Minimum write-pulse width of a jamb latch

1. The latch and the question

A jamb latch is taken here as two cross-coupled inverters with a pull-down transistor on one storage node. The node is high at the start. The feedback inverter holds it there, and the pull-down transistor must overpower that inverter for long enough to write a low. The question is how long.

Let Vn be the node voltage, VDD the supply and Vm the node voltage at which the feedback changes direction. The model rests on these premises.

(a) The node has a constant capacitance C.
(b) While Vn > Vm, the feedback inverter acts as a constant conductance G from the node to VDD.
(c) The feedback responds without delay. While Vn < Vm, it acts as a conductance G′ > 0 from the node to ground.
(d) The pull-down transistor is switched on at t = 0 and off at t = T. While it is on and Vn ≥ Vm, it draws a constant current I > 0.
(e) While it is on and Vn < Vm, it draws some current that is not negative and that vanishes at Vn = 0.
(f) The node rests at VDD before the pulse.

Stop and predict. The write pulls the node down. Which choice of variable turns this into an upward motion that starts at a negative value and has its point of decision at zero?

Measure the node downward from Vm:

v = Vm − Vn,  V₀ = VDD − Vm > 0.

The held high state is then v = −V₀, and the decision point is v = 0. Current drawn out of the node raises v.

Charge conservation at the node, for Vn > Vm, reads

C dVn/dt = G (VDD − Vn) − I.

Since VDD − Vn = V₀ + v and dVn/dt = −dv/dt, this becomes

C dv/dt = I − G (V₀ + v)  for v < 0, pulse on.  (1)

It is convenient to count the displacement from the held state, u = v + V₀ = VDD − Vn. It starts at u = 0, and the decision point is u = V₀:

C du/dt = I − G u  for u < V₀, pulse on.  (2)

2. Why crossing zero decides the write

Stop and predict. The pulse ends with the node at v slightly below zero. Where does the node go? And if v is slightly above zero?

Below zero, equation (1) with I = 0 gives C dv/dt = −G (V₀ + v). This is negative for −V₀ < v < 0, so the node returns to −V₀ and the write fails.

Above zero, the feedback pulls toward ground. With Vn = Vm − v, charge conservation gives

C dv/dt = G′ (Vm − v) + (pull-down current, not negative).

The right side is positive for 0 < v < Vm. The node therefore moves away from zero and approaches v = Vm, which is Vn = 0. The write succeeds whether the pulse continues or has ended.

The point v = 0 separates the two outcomes, so it is the separatrix of this one-variable model. A node left at v = 0 when the pulse ends is counted as undecided, not as written. The write condition is therefore that the pulse outlasts the first arrival at v = 0. Call that arrival time t*, if it exists.

The claim to be derived is this. The latch flips if and only if

I > G V₀  and  T > t* = (C/G) ln[ I / (I − G V₀) ].  (3)

In the limit of a strong pulse, I → ∞ at fixed C, G and V₀, the charge I t* tends to C V₀.

3. A model latch to carry along

Take a supply of 0.8 V. The other values are assumed parameters of the model: Vm = 0.35 V, C = 2 fF, G = 50 µA/V and a pull-down current I = 60 µA.

They give V₀ = 0.450 V, a time constant τ = C/G = 40 ps and a largest holding current G V₀ = 22.5 µA.

Stop and predict. Will this pull-down current write the latch if it is left on long enough? Write down your answer and a guess for the width, then test both against the derivations.

4. First derivation: add up the time spent at each voltage

This route does not look for u as a function of time. It asks how long the node takes to cross each small voltage step.

Stop and predict. At displacement u, part of the pull-down current is spent on cancelling the feedback. How much is left to move the node?

By equation (2), the net current is I − G u. To move through a step du, the node must exchange a charge C du, which takes the time

dt = C du / (I − G u).

This holds while I − G u > 0, so that the node is advancing. Adding the steps from 0 to a level u ≤ V₀ with u < I/G gives

t(u) = ∫₀ᵘ C du′ / (I − G u′).

Substitute w = I − G u′, so that du′ = −dw/G. The limits become w = I and w = I − G u. Exchanging them removes the minus sign:

t(u) = (C/G) ∫ dw/w, from I − G u to I,
t(u) = (C/G) ln[ I / (I − G u) ].  (4)

Stop and predict. Let I/G ≤ V₀. What does equation (4) say about a level u that approaches I/G?

The denominator tends to zero from above, so the time grows without bound. If I/G ≤ V₀, the node therefore approaches u = I/G during a long pulse but does not arrive in finite time. There are two cases.

Case I ≤ G V₀. Here I/G ≤ V₀. The node stays below I/G, hence below the separatrix, for every finite pulse. When the pulse ends, the node returns to its held state. No width writes the latch.

Case I > G V₀. Here the net current is positive over the whole path from 0 to V₀. Setting u = V₀ in equation (4) gives

t* = (C/G) ln[ I / (I − G V₀) ].

If T < t*, the pulse ends below the separatrix and the latch recovers. If T = t*, the node is left on the separatrix. If T > t*, the node is still being driven when it arrives. It arrives with the positive rate (I − G V₀)/C, crosses, and flips by the argument of section 2. This proves condition (3).

Now the charge. Multiply the time integral by I:

Q = I t* = ∫₀^V₀ C I / (I − G u) du.

Stop and predict. Can you bound this integral without evaluating it?

For 0 < u < V₀, the factor I/(I − G u) lies between 1 and I/(I − G V₀). Therefore

C V₀ < Q < C V₀ · I / (I − G V₀).  (5)

As I → ∞, the factor on the right tends to 1. Both bounds tend to C V₀, and so does Q.

For the model latch, the current exceeds G V₀, so a write is possible. The minimum width is t* = 18.8 ps. The charge drawn in that time is Q = 1.13 fC, compared with C V₀ = 0.900 fC.

Check your understanding. Replace the pull-down current by an assumed weaker one of 15 µA. Does a longer pulse help?

It does not. The displacement stays below I/G = 0.300 V, which is less than V₀. The node voltage stays above 0.500 V, and this floor lies above Vm.

5. Second derivation: follow packets of charge

Now set aside the time integral and equation (4). This route treats the pulse as a stream of small charges and asks how much of each is still present when the pulse ends.

To avoid a change of law in mid-argument, introduce a companion node. It has the same C and G and the same pulse, but it obeys C du/dt = I − G u at every u, with no switching. The companion and the latch node coincide until the companion first reaches V₀. The arrival time can therefore be read from the companion.

Stop and predict. A small charge q is drawn at once from the companion at rest. What is the displacement immediately afterwards, and what is it after a further time t?

Immediately afterwards it is q/C. With no further current, C du/dt = −G u, whose solution is

u = (q/C) e^(−t/τ),  τ = C/G.

The feedback has refilled part of the charge, and the fraction e^(−t/τ) of the original packet survives.

The companion's law is linear and it starts from u = 0, so the displacements caused by separate packets add. Divide a pulse of width T into n slices of duration δ = T/n. Each slice carries the charge I δ. Let r = e^(−δ/τ) be the surviving fraction over one slice.

Stop and predict. Charge drawn within a slice is spread over that slice. How can its contribution be bracketed?

Pretend first that all of it was drawn at the beginning of the slice. It then decays for too long, and the result is too small. Pretend next that all of it was drawn at the end. It then decays for too short a time, and the result is too large. Summed over the slices, the displacement u(T) lies between

Lₙ = (I δ/C) (r + r² + … + rⁿ)  and
Hₙ = (I δ/C) (1 + r + … + rⁿ⁻¹).

Both are geometric sums. With rⁿ = e^(−T/τ),

Lₙ = (I/C) · [δ r/(1 − r)] · (1 − e^(−T/τ)),  Hₙ = Lₙ/r.

Stop and predict. What happens to the square bracket as the slices become thinner?

It equals δ/(e^(δ/τ) − 1). For δ → 0, the denominator behaves as δ/τ, so the bracket tends to τ. At the same time r → 1, so Lₙ and Hₙ have the same limit. The displacement is squeezed to

u(T) = (I τ/C) (1 − e^(−T/τ)) = (I/G) (1 − e^(−T/τ)).  (6)

You can watch the bracket at work in the model latch. Take T = t* and n = 10 slices. The lower sum is 0.440 V and the upper sum is 0.461 V. They enclose V₀ = 0.450 V.

Stop and predict. From equation (6), which currents can reach V₀ at all?

The displacement increases strictly with T and remains below I/G. It therefore reaches V₀ at a finite T if and only if I/G > V₀, that is, I > G V₀. When this holds, set u(t*) = V₀:

1 − e^(−t*/τ) = G V₀/I,
e^(−t*/τ) = (I − G V₀)/I,
t* = τ ln[ I / (I − G V₀) ].

For T < t*, the latch node has not reached the separatrix and returns. For T = t*, it is undecided. For T > t*, it has arrived with the pulse still on. By equation (2), its rate just before arrival is (I − G V₀)/C > 0, so it crosses and flips. This is condition (3) again.

The charge limit also has a packet meaning. At the time t*, the surviving charge is C V₀, while the charge drawn is Q = I t*. The last packets have had no time to decay, and the first have decayed by the factor e^(−t*/τ). Hence

Q e^(−t*/τ) < C V₀ < Q.

Stop and predict. What happens to the decay factor when I → ∞?

The arrival time t* tends to zero, so the factor tends to 1. Every packet survives in this limit, and Q → C V₀.

For finite I, the difference Q − C V₀ is the charge that the feedback inverter supplied during the write. In the model latch it is 0.228 fC.

6. Use the result

Write the current as a multiple m of the largest holding current, I = m G V₀ with m > 1. Equation (3) becomes

t*/τ = ln[ m/(m − 1) ],  Q/(C V₀) = m ln[ m/(m − 1) ].

Stop and predict. If m doubles from 2 to 4, does the minimum width halve?

m = 2: t*/τ = 0.693, Q/(C V₀) = 1.39
m = 4: t*/τ = 0.288, Q/(C V₀) = 1.15
m = 8: t*/τ = 0.134, Q/(C V₀) = 1.07

The width falls by more than half, because the required charge falls too. The expansion in 1/m shows why:

Q/(C V₀) = 1 + 1/(2m) + 1/(3m²) + …

Every term after the first is positive and decreases as m grows. The ratio therefore stays above 1 and descends to 1 as m → ∞.

Now turn the question round. The clock offers a pulse of width T, and the pull-down transistor must be chosen. Solve T = t* for the current:

I = G V₀ / (1 − e^(−T/τ)).

The current must exceed this value. For a pulse of 30 ps, the model latch requires more than 42.6 µA.

The threshold current for writing is compared here with the strong-pulse limit C V₀/T and the largest holding current G V₀, as the pulse width T varies at fixed C = 2 fF, G = 50 µA/V and V₀ = 0.450 V. For short pulses the threshold approaches C V₀/T, and for long pulses it levels off at G V₀. It lies above both throughout, most visibly where the two limits cross, at T = τ = 40 ps.

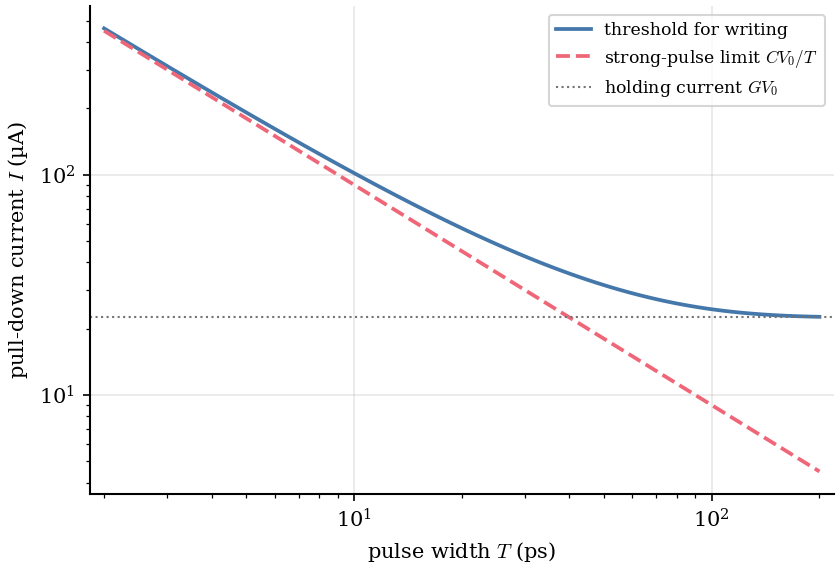

7. What each route assumes

Both routes use the instantaneous feedback, the single node variable, the start at rest and the separatrix at v = 0. They differ in what else they need.

The first route needs a net current that depends on the node voltage but not separately on time. It does not need the feedback to be linear. If the feedback supplies a current h(u), and I − h(u) has a positive lower bound for 0 < u < V₀, the same argument gives

t* = ∫₀^V₀ C du / (I − h(u)).

The constant conductance enters when h(u) = G u is inserted and the integral becomes a logarithm.

Stop and predict. Suppose the feedback supplies the full current G V₀ at every u between 0 and V₀. Is the minimum width longer or shorter than before?

The net current is now I − G V₀ throughout, smaller than I − G u at every level below V₀. The width is longer:

t* = C V₀ / (I − G V₀).

With the model values it is 24 ps, compared with 18.8 ps for the conductance.

The second route needs linearity below the separatrix, with constant C and G, because it adds the effects of separate packets. It does not need a constant pull-down current. For a current i(t), the same packet sum gives the companion's displacement

u(T) = (1/C) ∫₀ᵀ i(s) e^(−(T − s)/τ) ds.

The constant pulse enters when i(s) = I is inserted.

Stop and predict. Let the pull-down current rise as i(t) = a t with a > 0, starting from zero. Is there a smallest slope a below which the latch cannot be written, however long the ramp lasts?

Inserting the ramp and integrating by parts gives

u(T) = (a τ²/C) (T/τ − 1 + e^(−T/τ)).

This increases strictly and without bound, so every positive slope reaches V₀ if the ramp lasts long enough. At the crossing, u is rising, and C du/dt = a T − G V₀ > 0. The current has by then passed the same threshold G V₀.

For an assumed slope of 2 µA/ps, the model latch reaches the separatrix after 34.3 ps, when the current is 68.5 µA.

The first route thus extends to a nonlinear feedback current, and the second to a pulse that varies in time. For a constant conductance and a constant pulse, both sets of assumptions hold, and both routes give the width (C/G) ln[ I/(I − G V₀) ].